# Comments on the Taylor–Aris width of a switched precursor front

**The line under comment.** Bis(cyclopentadienyl)magnesium, dilute in hydrogen, is switched into a straight round line of radius $a$ and length $L$. The flow is laminar with mean speed $U$, and the diffusion coefficient is $D$. The front leaves the line with time variance

$$\sigma_t^2=\frac{2KL}{U^3},\qquad K=D\left(1+\kappa\right),\qquad \kappa=\frac{a^2U^2}{48D^2},$$

and a layer growing at rate $G$ records it as a depth spread $\sigma_z=G\sigma_t$.

Premises: $D$ and $U$ are uniform along the line, the wall neither adsorbs nor reacts, and the transit lasts many radial relaxation times.

**The problem.** Two runs share one gas composition, temperature and pressure, hence one $D$. A sensor at the line end records the emerging precursor flux. The values below are made for this exercise and rounded as data are. Valve, sensor and depth-profiling contributions have already been subtracted from the variances. The ± values are standard errors, independent of one another.

| Quantity | Run 1 | Run 2 |
|---|---|---|
| mean arrival time $\bar t$ (s) | 40.1 ± 0.4 | 20.0 ± 0.2 |
| front width $\sigma_t$ (s) | 1.74 ± 0.02 | 1.16 ± 0.02 |
| dopant depth spread $\sigma_z$ (nm) | 3.5 ± 0.2 | not taken |

The line has $L$ = 4.00 m, taken as free of error, and $a$ = 8.00 ± 0.08 mm. Find $D$ and $G$.

## Comment 1, at "$\kappa$"

Put $\rho=r/a$. The velocity is $u=2U(1-\rho^2)$, so in the frame moving at $U$ the gas drifts at $u-U=U(1-2\rho^2)$. After many radial relaxation times the concentration is, to first order in the axial gradient, $c=\bar c+g(\rho)\,\partial_x\bar c$, where the bar is the average over the cross-section. Radial diffusion balances the drift:

$$\frac{D}{a^2}\,\frac1\rho\frac{d}{d\rho}\left(\rho\frac{dg}{d\rho}\right)=U(1-2\rho^2).$$

With $g'(1)=0$ at the wall and zero average of $g$,

$$g=\frac{Ua^2}{D}\left(\frac{\rho^2}{4}-\frac{\rho^4}{8}-\frac1{12}\right).$$

The drift carries the average flux

$$\partial_x\bar c\int_0^1 2\rho\,(u-U)\,g\,d\rho=-\frac{a^2U^2}{48D}\,\partial_x\bar c .$$

Axial molecular diffusion adds $-D\,\partial_x\bar c$. The sum is $-K\,\partial_x\bar c$.

## Comment 2, at "time variance"

The variance depends on what is switched and what is recorded. Here both are the flux $j=U\bar c-K\,\partial_x\bar c$. Since $K$ and $U$ are constant, $j$ obeys the same equation as $\bar c$:

$$\partial_t j+U\,\partial_x j=K\,\partial_x^2 j .$$

Let $j$ step from zero to a constant at $x=0$, in a line that is initially empty and continues past $L$ without reflection. The density of arrival times, which is $\partial_t j(L,t)$ divided by the final flux, has the Laplace transform

$$\hat f(p)=\exp\left[-\frac{(R-U)L}{2K}\right],\qquad R=\sqrt{U^2+4Kp}.$$

The first derivative of $-\ln\hat f$ at $p=0$ gives the mean $L/U$. The second derivative of $\ln\hat f$ gives the variance $2KL/U^3$. Within this axial equation neither has a correction, and $U=L/\bar t$ follows from the data.

Suppose instead that an infinite line is filled for $x<0$ at $t=0$, and that $\bar c(L,t)=\tfrac12\operatorname{erfc}\left[(L-Ut)/\sqrt{4Kt}\right]$ is recorded. The transform then gains the factor $(R+U)/(2R)$. The mean rises by $K/U^2$ and the variance by five times the square of that, a fraction of the flux result equal to five halves of $K/(UL)$. For run 1 this fraction is 0.0024.

## Comment 3, at "growth turns this into depth"

Let the host layer grow at constant $G$, let magnesium incorporation be proportional to the instantaneous precursor flux, and let no further smearing occur between line end and surface. The doping at depth coordinate $z$, counted along the growth direction, then copies the flux at $t=z/G$. Stretching the time axis by $G$ multiplies the standard deviation by $G$, hence $\sigma_z=G\sigma_t$.

## Comment 4, at "solve for $D$"

Each run gives $K=\sigma_t^2U^3/(2L)$. The definition of $K$ is a quadratic in $D$:

$$D^2-KD+\frac{a^2U^2}{48}=0,\qquad D_\pm=\frac12\left(K\pm\sqrt{K^2-\frac{a^2U^2}{12}}\right).$$

One front width therefore fits two diffusion coefficients: a small one, for which the velocity profile dominates the smearing ($\kappa>1$), and a large one, for which axial diffusion dominates ($\kappa<1$).

| | Run 1 | Run 2 |
|---|---|---|
| $K$ (cm²/s) | 3.76 | 13.5 |
| $D_-$ (cm²/s) | 0.395 | 0.409 |
| $D_+$ (cm²/s) | 3.36 | 13.0 |

The second speed settles the choice, because $D$ must be common to both runs.

The diffusion coefficient $D$ is varied in the plot of the model width $\sigma_t$, with $L$ = 4.00 m, $a$ = 8.00 mm and $U$ = 9.98 cm/s for run 1 or 20 cm/s for run 2 held fixed. Each curve crosses its recorded width twice, on either side of a minimum. The two crossings at small $D$ nearly coincide, while those at large $D$ lie far apart.

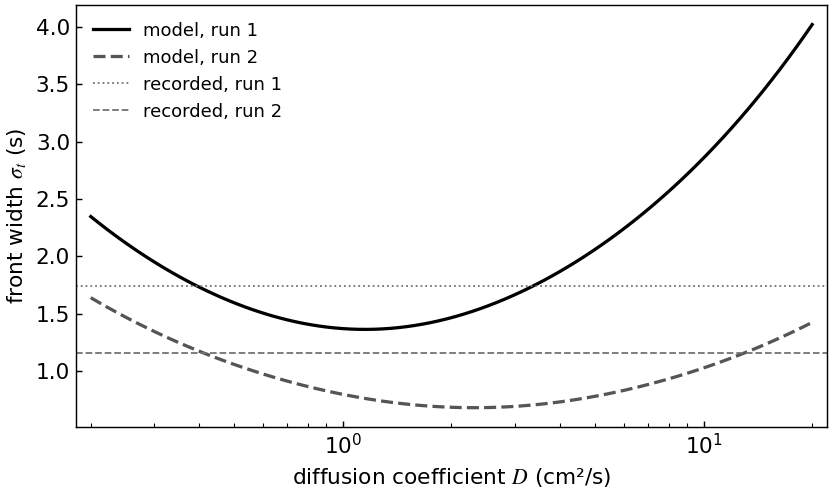

## Comment 5, at "error"

Take the logarithmic differential of $\sigma_t^2U^3/(2L)=D+a^2U^2/(48D)$ at fixed $L$:

$$\frac{\delta D}{D}=\frac{1}{1-\kappa}\left[2(1+\kappa)\frac{\delta\sigma_t}{\sigma_t}+(3+\kappa)\frac{\delta U}{U}-2\kappa\frac{\delta a}{a}\right],\qquad \frac{\delta U}{U}=-\frac{\delta\bar t}{\bar t}.$$

The denominator vanishes at $\kappa=1$, where $D_+$ and $D_-$ merge and $K$ is stationary in $D$. A run there fixes $D$ poorly: the linear error formula diverges.

For the small roots, $\kappa$ is 8.52 in run 1 and 31.9 in run 2. Adding the $\sigma_t$ and $\bar t$ terms in quadrature gives independent errors of 0.013 and 0.016 cm²/s. The two values of $D_-$ differ by 0.69 combined errors. Each of the other three pairings of roots differs by more than ten, with the errors computed from the same formula at the root concerned. The small roots are selected.

## Comment 6, at "average the runs"

The radius is common to both runs, so its error does not average out. With independent errors $e_i$ and weights $w_i=1/e_i^2$, held fixed,

$$D=\frac{\sum w_iD_i}{\sum w_i},\qquad
(\delta D)^2=\frac1{\sum w_i}+\left(\frac{\delta a}{a}\,\frac{\sum w_iD_i\,\dfrac{2\kappa_i}{\kappa_i-1}}{\sum w_i}\right)^2 .$$

The first term contributes 0.010 cm²/s and the second 0.0087 cm²/s.

For the growth rate, run 1 gives $G=\sigma_z/\sigma_t$ and

$$\left(\frac{\delta G}{G}\right)^2=\left(\frac{\delta\sigma_z}{\sigma_z}\right)^2+\left(\frac{\delta\sigma_t}{\sigma_t}\right)^2 .$$

**Inferred values for these data:**

- $D$ = 0.400 ± 0.013 cm²/s
- $G$ = 2.01 ± 0.12 nm/s

## Comment 7, at "many radial relaxation times"

This premise contains the unknown $D$, so it is checked last. The slowest axisymmetric radial mode with zero wall gradient is $J_0(j\rho)$, where $j$ is the first positive zero of $J_1$. It decays at the rate $j^2D/a^2$. With the inferred $D$, the transit of the faster run lasts 184 of these relaxation times, as the premise requires.

Put back into the model, the inferred $D$ returns front widths of 1.73 s and 1.17 s for runs 1 and 2. Both lie within one standard error of the recorded widths.